\section*{Appendix: Charge efficiency of the modified Donnan layer and of the planar Gouy--Chapman layer}

\subsection*{1. Premises and conventions}

Two identical porous carbon electrodes share a solution of a fully dissociated salt with monovalent ions. The salt concentration outside the double layers is $c$, in moles per volume. The following premises are used.

\begin{enumerate}
\item The ions are ideal point charges, and each state considered is an equilibrium state.
\item The carbon carries no fixed chemical charge, and no electrode reaction or leakage takes place. The electronic charge of each electrode is therefore balanced by the ionic charge in its pores.
\item The cell starts with both electrodes uncharged. Charging moves electrons from one electrode to the other through the external circuit.
\item The concentration $c$ is held fixed by a reservoir, except where a change of $c$ is stated.
\end{enumerate}

Potentials are written in units of $RT/F$, where $R$ is the gas constant, $T$ the temperature and $F$ the Faraday constant. The symbol $u$ is the potential at a point in a pore minus the potential of the solution outside the double layer, in these units. It is positive at the positive electrode. Amounts of charge are given in moles of elementary charges.

The charge efficiency $\Lambda$ is the amount of salt removed from the solution divided by the amount of electrons transferred, both counted from the uncharged state.

\subsection*{2. Salt and charge from two ion counts}

Let $A$ be the amount of counterions that one electrode takes up on charging, and $E$ the amount of co-ions that it expels. At the positive electrode the anions are the counterions. Its pores gain the negative charge $A$ by uptake and lose the positive charge $E$ by expulsion. By premise 2 the electronic charge is
\begin{equation}
\Sigma = A+E .
\label{eq:sigma}
\end{equation}

The negative electrode carries the opposite electronic charge. Both layer models treated below give a charge that is an odd and strictly increasing function of the potential drop across the layer. Equal and opposite charges thus require equal and opposite drops. Reversing the drop interchanges the roles of cations and anions, so the negative electrode takes up an amount $A$ of cations and expels an amount $E$ of anions.

The solution loses $A$ cations to the negative electrode and gains $E$ cations from the positive one. It loses $A$ anions to the positive electrode and gains $E$ anions from the negative one. Both ions are removed in the same amount, which is the amount of salt
\begin{equation}
\Gamma = A-E .
\label{eq:gamma}
\end{equation}
The charge efficiency follows as
\begin{equation}
\Lambda=\frac{\Gamma}{\Sigma}=\frac{A-E}{A+E},
\qquad
\frac{E}{A+E}=\frac{1-\Lambda}{2}.
\label{eq:lambda}
\end{equation}
The second relation gives the share of the electrode charge that is balanced by expulsion of co-ions.

\subsection*{3. Ion densities in the modified Donnan model}

In a fully overlapped layer the potential is taken as uniform across the micropore. Its value is the Donnan potential $u_\mathrm{D}$. Both ions have the same additional affinity for the micropore, which lowers their molar free energy there by $RT\mu_\mathrm{att}$. A positive $\mu_\mathrm{att}$ thus means attraction.

Let $z=\pm1$ be the charge number of an ion and $c_z$ its density per micropore volume. With a common standard concentration $c^\circ$, equality of the electrochemical potentials inside and outside the pore reads
\begin{equation}
RT\ln\frac{c_z}{c^\circ}+zRTu_\mathrm{D}-RT\mu_\mathrm{att}
=RT\ln\frac{c}{c^\circ}.
\end{equation}
The standard parts cancel because any difference between them is contained in $\mu_\mathrm{att}$. Division by $RT$ and exponentiation give
\begin{equation}
c_\pm=c\,\exp(\mu_\mathrm{att}\mp u_\mathrm{D}).
\label{eq:densities}
\end{equation}
The ionic charge per micropore volume is the difference of the two densities,
\begin{equation}
c_+-c_-=c\,e^{\mu_\mathrm{att}}\left(e^{-u_\mathrm{D}}-e^{u_\mathrm{D}}\right)
=-2c\,e^{\mu_\mathrm{att}}\sinh u_\mathrm{D}.
\label{eq:donnancharge}
\end{equation}
The minus sign states that a positive electrode holds negative ionic charge. The magnitude is odd and strictly increasing in $u_\mathrm{D}$ apart from this sign, as Section 2 requires. In the uncharged state Eq.~\eqref{eq:donnancharge} vanishes, so $u_\mathrm{D}=0$ and both densities equal $c\,e^{\mu_\mathrm{att}}$.

\subsection*{4. A condition for a uniform pore potential}

The uniform potential can be obtained as a limit of the Poisson--Boltzmann equation. Consider a slit with flat walls at $x=\pm h$, both at potential $u_\mathrm{w}>0$. Let the permittivity $\varepsilon_\mathrm{p}$ and $\mu_\mathrm{att}$ be uniform in the slit. Poisson's equation with the local form of Eq.~\eqref{eq:densities} becomes
\begin{equation}
\frac{d^2u}{dx^2}=\alpha^2\sinh u,
\qquad
\alpha^2=\frac{2F^2c\,e^{\mu_\mathrm{att}}}{\varepsilon_\mathrm{p}RT}.
\label{eq:slit}
\end{equation}

The profile is symmetric, so $du/dx=0$ at the midplane, where $u=u_\mathrm{m}$. If $u_\mathrm{m}$ were zero, $u$ would vanish everywhere. If it were negative, $u$ would decrease further towards the walls. Both contradict $u_\mathrm{w}>0$, hence $u_\mathrm{m}>0$, and $u$ rises from the midplane to the wall. Integration of Eq.~\eqref{eq:slit} from the midplane to $x>0$ then gives
\begin{equation}
\alpha^2x\sinh u_\mathrm{m}\le\frac{du}{dx}\le\alpha^2x\sinh u_\mathrm{w},
\end{equation}
because $\sinh u$ lies between its values at the midplane and at the wall. A second integration, from $0$ to $h$, yields
\begin{equation}
\frac{\alpha^2h^2}{2}\sinh u_\mathrm{m}\le u_\mathrm{w}-u_\mathrm{m}
\le\frac{\alpha^2h^2}{2}\sinh u_\mathrm{w}.
\label{eq:bound}
\end{equation}
At fixed $u_\mathrm{w}$ the variation across the slit therefore tends to zero as $\alpha h\to0$. The mean ion densities lie between their values at $u_\mathrm{m}$ and $u_\mathrm{w}$, so they tend to Eq.~\eqref{eq:densities} with $u_\mathrm{D}=u_\mathrm{w}$. For negative $u_\mathrm{w}$ the same argument applies to $-u$.

\subsection*{5. Charge efficiency of the Donnan layer}

Let $v$ be the micropore volume of one electrode, and take $u_\mathrm{D}>0$. Subtraction of the uncharged state from Eq.~\eqref{eq:densities} gives, at fixed $c$ and $\mu_\mathrm{att}$,
\begin{equation}
A=B\left(e^{s}-1\right),\qquad
E=B\left(1-e^{-s}\right),
\label{eq:AE}
\end{equation}
with
\begin{equation}
B=v\,c\,e^{\mu_\mathrm{att}},\qquad s=|u_\mathrm{D}| .
\label{eq:BD}
\end{equation}
Equations~\eqref{eq:sigma} and \eqref{eq:gamma} become
\begin{equation}
\Sigma=2B\sinh s,\qquad \Gamma=2B(\cosh s-1).
\label{eq:SG}
\end{equation}
With $\cosh s-1=2\sinh^2(s/2)$ and $\sinh s=2\sinh(s/2)\cosh(s/2)$ the ratio is
\begin{equation}
\Lambda=\frac{2\sinh^2(s/2)}{2\sinh(s/2)\cosh(s/2)}=\tanh\frac{s}{2}.
\label{eq:general}
\end{equation}
For the modified Donnan model this reads
\begin{equation}
\boxed{\;\Lambda_\mathrm{D}=\tanh\frac{|u_\mathrm{D}|}{2}\;}
\label{eq:LD}
\end{equation}
The factor $B$ has cancelled, so at a given $u_\mathrm{D}$ the efficiency depends neither on $c$ nor on $\mu_\mathrm{att}$.

The condition of fixed $c$ and $\mu_\mathrm{att}$ enters through the uncharged state. Suppose that this state had other values, which give $B_0$ in place of $B$. Then $A=Be^{s}-B_0$ and $E=B_0-Be^{-s}$. The sum $A+E$ is unchanged, while $A-E=2B\cosh s-2B_0$. The efficiency is now
\begin{equation}
\Lambda=\tanh\frac{s}{2}+\frac{1-B_0/B}{\sinh s}.
\label{eq:changed}
\end{equation}
If $c$ falls during charging at constant $\mu_\mathrm{att}$, then $B_0>B$, and the efficiency lies below $\tanh(s/2)$.

\subsection*{6. The planar Gouy--Chapman layer}

In a wide pore the diffuse layers on opposite walls are taken as separate. Each wall is treated as flat and isolated, and $\mu_\mathrm{att}=0$. Let $x$ now be the distance from the plane where the diffuse layer begins. There $u=u_\mathrm{d}$, and far from the wall $u$ and $du/dx$ vanish. The solvent has the uniform permittivity $\varepsilon$. Poisson's equation with Boltzmann densities $c\,e^{\mp u}$ reads
\begin{equation}
\frac{d^2u}{dx^2}=\frac{1}{\lambda^2}\sinh u,
\qquad
\lambda=\sqrt{\frac{\varepsilon RT}{2F^2c}},
\label{eq:PB}
\end{equation}
where $\lambda$ is the Debye length. Multiplication by $2\,du/dx$ and integration from infinity give
\begin{equation}
\left(\frac{du}{dx}\right)^2=\frac{2}{\lambda^2}(\cosh u-1)
=\frac{4}{\lambda^2}\sinh^2\frac{u}{2}.
\end{equation}
For $u_\mathrm{d}>0$ the potential does not reach zero at a finite distance, since its slope would vanish there too and $u$ would be zero everywhere. The slope hence keeps one sign, and the decay to zero selects the negative root,
\begin{equation}
\frac{du}{dx}=-\frac{2}{\lambda}\sinh\frac{u}{2}.
\label{eq:slope}
\end{equation}

The profile follows from the derivative of $\tanh(u/4)$. By Eq.~\eqref{eq:slope},
\begin{equation}
\frac{d}{dx}\tanh\frac{u}{4}
=-\frac{\sinh(u/2)}{2\lambda\cosh^2(u/4)}
=-\frac{1}{\lambda}\tanh\frac{u}{4},
\end{equation}
and therefore
\begin{equation}
\tanh\frac{u(x)}{4}=\tanh\frac{u_\mathrm{d}}{4}\;e^{-x/\lambda}.
\label{eq:profile}
\end{equation}

The ion counts per wall area are integrals over the layer. Equation~\eqref{eq:slope} turns them into integrals over $u$. For the counterions,
\begin{equation}
A=c\int_0^\infty\left(e^{u}-1\right)dx
=c\lambda\int_0^{u_\mathrm{d}}\frac{e^{u}-1}{2\sinh(u/2)}\,du .
\end{equation}
Since $e^{u}-1=2e^{u/2}\sinh(u/2)$, the integrand is $e^{u/2}$, and
\begin{equation}
A=2c\lambda\left(e^{u_\mathrm{d}/2}-1\right).
\label{eq:AGC}
\end{equation}
For the co-ions, $1-e^{-u}=2e^{-u/2}\sinh(u/2)$ gives in the same way
\begin{equation}
E=c\int_0^\infty\left(1-e^{-u}\right)dx
=2c\lambda\left(1-e^{-u_\mathrm{d}/2}\right).
\label{eq:EGC}
\end{equation}

These counts have the form of Eq.~\eqref{eq:AE}, now with
\begin{equation}
B=2c\lambda,\qquad s=\frac{|u_\mathrm{d}|}{2}.
\label{eq:BGC}
\end{equation}
Equation~\eqref{eq:SG} gives the charge and the salt per wall area,
\begin{equation}
\Sigma=4c\lambda\sinh\frac{|u_\mathrm{d}|}{2},\qquad
\Gamma=8c\lambda\sinh^2\frac{u_\mathrm{d}}{4},
\label{eq:SGGC}
\end{equation}
and Eq.~\eqref{eq:general} becomes
\begin{equation}
\boxed{\;\Lambda_\mathrm{GC}=\tanh\frac{|u_\mathrm{d}|}{4}\;}
\label{eq:LGC}
\end{equation}
The charge is again odd and strictly increasing in the potential once its sign is restored, as Section 2 requires.

The factor of two between the arguments of Eqs.~\eqref{eq:LD} and \eqref{eq:LGC} comes from the decay of the potential. In the Donnan layer all ions are at the full drop. In the planar layer the integration over the profile replaces $e^{\pm u}$ by $e^{\pm u_\mathrm{d}/2}$.

\subsection*{7. Comparison at equal potential and at equal charge}

The hyperbolic tangent increases with its argument. At the same nonzero drop the Donnan layer therefore has the higher efficiency. For small drops the two efficiencies tend to $|u_\mathrm{D}|/2$ and $|u_\mathrm{d}|/4$, so their ratio tends to two. For large drops both tend to one.

The Donnan curve rises from zero twice as steeply as the planar one and stays above it, and the gap closes as both level off towards one. Plotted are $\Lambda_\mathrm{D}$ and $\Lambda_\mathrm{GC}$ against the magnitude of the drop across the respective layer, with $c$ and $\mu_\mathrm{att}$ held fixed during charging.

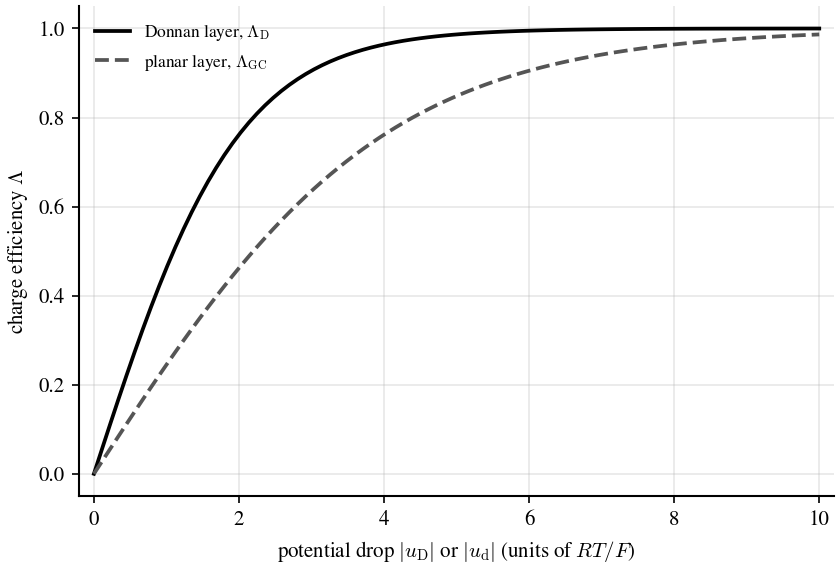

At a given charge the comparison takes another form. Let $q=\Sigma/(2B)$, so that $q=\sinh s$ and $\cosh s=\sqrt{1+q^2}$. Equation~\eqref{eq:SG} yields for both layers
\begin{equation}
\Lambda=\frac{\sqrt{1+q^2}-1}{q}.
\label{eq:q}
\end{equation}
Both layers follow the same function of the scaled charge. They differ in the scale $2B$, which is $2vc\,e^{\mu_\mathrm{att}}$ for the micropores and $4c\lambda$ per wall area for the planar layer. Since $s$ increases with $q$, so does $\Lambda=\tanh(s/2)$. A larger $\mu_\mathrm{att}$ at fixed charge raises $B$, reduces $q$ and lowers the efficiency, although it has no effect at fixed $u_\mathrm{D}$.

The efficiency of a further small charging step at fixed $B$ is
\begin{equation}
\frac{d\Gamma}{d\Sigma}=\frac{2B\sinh s}{2B\cosh s}=\tanh s .
\label{eq:diff}
\end{equation}
For $s>0$ it exceeds $\tanh(s/2)$. The integral efficiency thus lies below the efficiency of the last step, because it includes the first steps, in which uptake and expulsion are nearly equal.

\subsection*{8. Cell voltage with a Stern layer}

To connect $u_\mathrm{d}$ with the cell voltage $V$, let a charge-free Stern layer of constant capacitance $C_\mathrm{S}$ per area separate the carbon from the diffuse layer. Its voltage drop is $F\Sigma/C_\mathrm{S}$, with $\Sigma$ per wall area. At equilibrium no current flows, so there is no ohmic drop in the solution. The sum of the Stern and diffuse drops is odd in $u_\mathrm{d}$, and the two electrodes have opposite $u_\mathrm{d}$. Each electrode therefore takes half of $V$. At the positive electrode
\begin{equation}
\frac{V}{2}=\frac{RT}{F}u_\mathrm{d}
+\frac{4Fc\lambda}{C_\mathrm{S}}\sinh\frac{u_\mathrm{d}}{2}.
\label{eq:voltage}
\end{equation}
The right-hand side increases strictly and without bound from zero, so there is one solution $u_\mathrm{d}$ for each $V>0$.

\subsection*{9. Illustration: carbon aerogel with wide pores in KCl solution}

Two equal carbon aerogel electrodes are in contact with 5 mM KCl, where 1 mM equals 1 mol\,m$^{-3}$, at 298 K and a cell voltage of 1.0 V. The electrodes are represented by a model with flat slit pores. Its assumed parameters are a pore width of 80 nm, a wall area of 100 m$^2$ per gram of electrode, a Stern capacitance of 0.2 F\,m$^{-2}$ and a relative permittivity of the solvent of 78.

Equation~\eqref{eq:PB} gives a Debye length of 4.29 nm. Equation~\eqref{eq:voltage} is solved by $u_\mathrm{d}=$ 5.69, which corresponds to a diffuse-layer drop of 0.146 V. The remaining 0.354 V of the half-cell voltage lies across the Stern layer. At the midplane of the pore, Eq.~\eqref{eq:profile} for an isolated wall gives $u=$ 3.2 × 10⁻⁴. This is less than a thousandth of $u_\mathrm{d}$, in keeping with the premise of separate layers.

The electronic charge from Eq.~\eqref{eq:SGGC} is $F\Sigma=$ 0.0708 C\,m$^{-2}$, and the salt removed is $\Gamma=$ 6.53 × 10⁻⁷ mol per square metre of wall area of one electrode. Two electrodes of equal mass take part, so the uptake per total electrode mass is $\Gamma$ times half the specific wall area, or 0.0326 mol\,kg$^{-1}$.

The charge efficiency of the model aerogel is
\begin{equation}
\Lambda_\mathrm{GC}=\tanh\frac{u_\mathrm{d}}{4},
\end{equation}
with the value 0.890. By Eq.~\eqref{eq:lambda}, a share of 0.0550 of the electrode charge is balanced by expelled co-ions. A fully overlapped layer with the same dimensionless drop, $u_\mathrm{D}=u_\mathrm{d}$, would have $\Lambda_\mathrm{D}=$ 0.993 by Eq.~\eqref{eq:LD}.